The Dirac ground level of an electron in a uniform magnetic field, with its moment along $B$ and no momentum along the field, stays at $E=m$ for every $B$ ($\hbar=c=1$). The one-loop self-energy shifts it, yet at one nonzero field this shift vanishes. Figure 1 resolves the shift into its two competing parts.

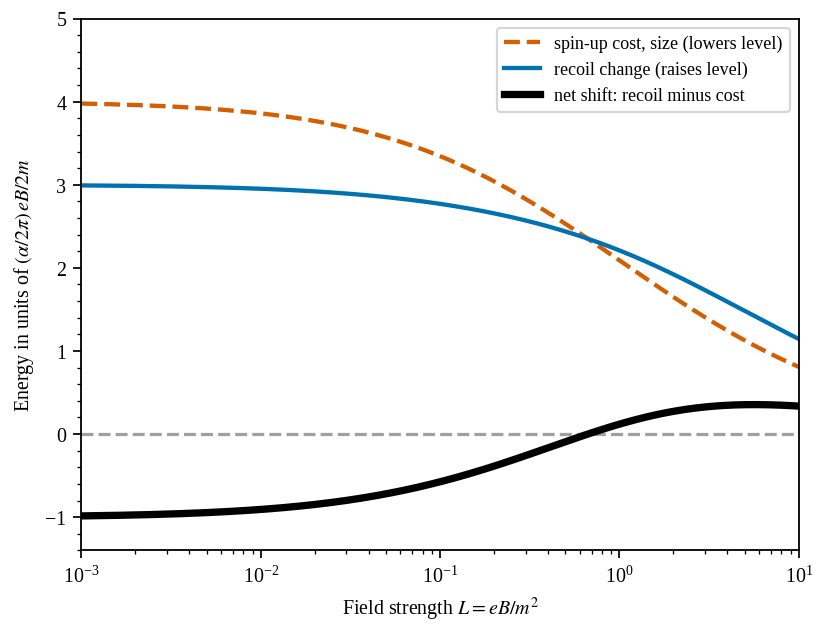

**Figure 1.** One-loop shift of the electron ground level (black), computed from the mass operator with the zero-field mass subtracted. Blue: change in transverse recoil. Orange, dashed: size of the lowering due to the energy cost of spin-up intermediate states. The separation holds in Feynman gauge; the net shift is gauge independent. All energies are divided by $(\alpha/2\pi)\,eB/2m$, so a falling curve means growth slower than linear in $B$. Multiply $L$ by $4.4\times10^9$ T to obtain the field.

The zero exists because the spin cost saturates sooner than the recoil. Let the virtual electron carry a fraction $u$ of the loop's total proper time, let $s$ be its own proper time, and set $w=2eBs$. With a common positive weight, recoil contributes $(1+u)[1-(1-e^{-w})/w]$ and the spin cost $1-e^{-w}$. For small $w$ these become $(1+u)w/2$ and $w$, so the cost wins for every $u<1$; for large $w$ they approach $1+u$ and $1$, and recoil wins. Raising $B$ moves the integral from the first regime towards the second. Where the coloured curves meet, the cost has lost about two fifths of its weak-field plateau, the recoil only about one fifth.

No symmetry enforces this cancellation, but the black curve crosses zero with a finite slope, so a sufficiently small smooth correction would displace the zero without removing it. Nor does the magnetic response vanish there: the upward slope gives $d(\delta E)/dB>0$, hence a radiative contribution to the moment, $-d(\delta E)/dB$, directed against the field, opposite to its weak-field direction.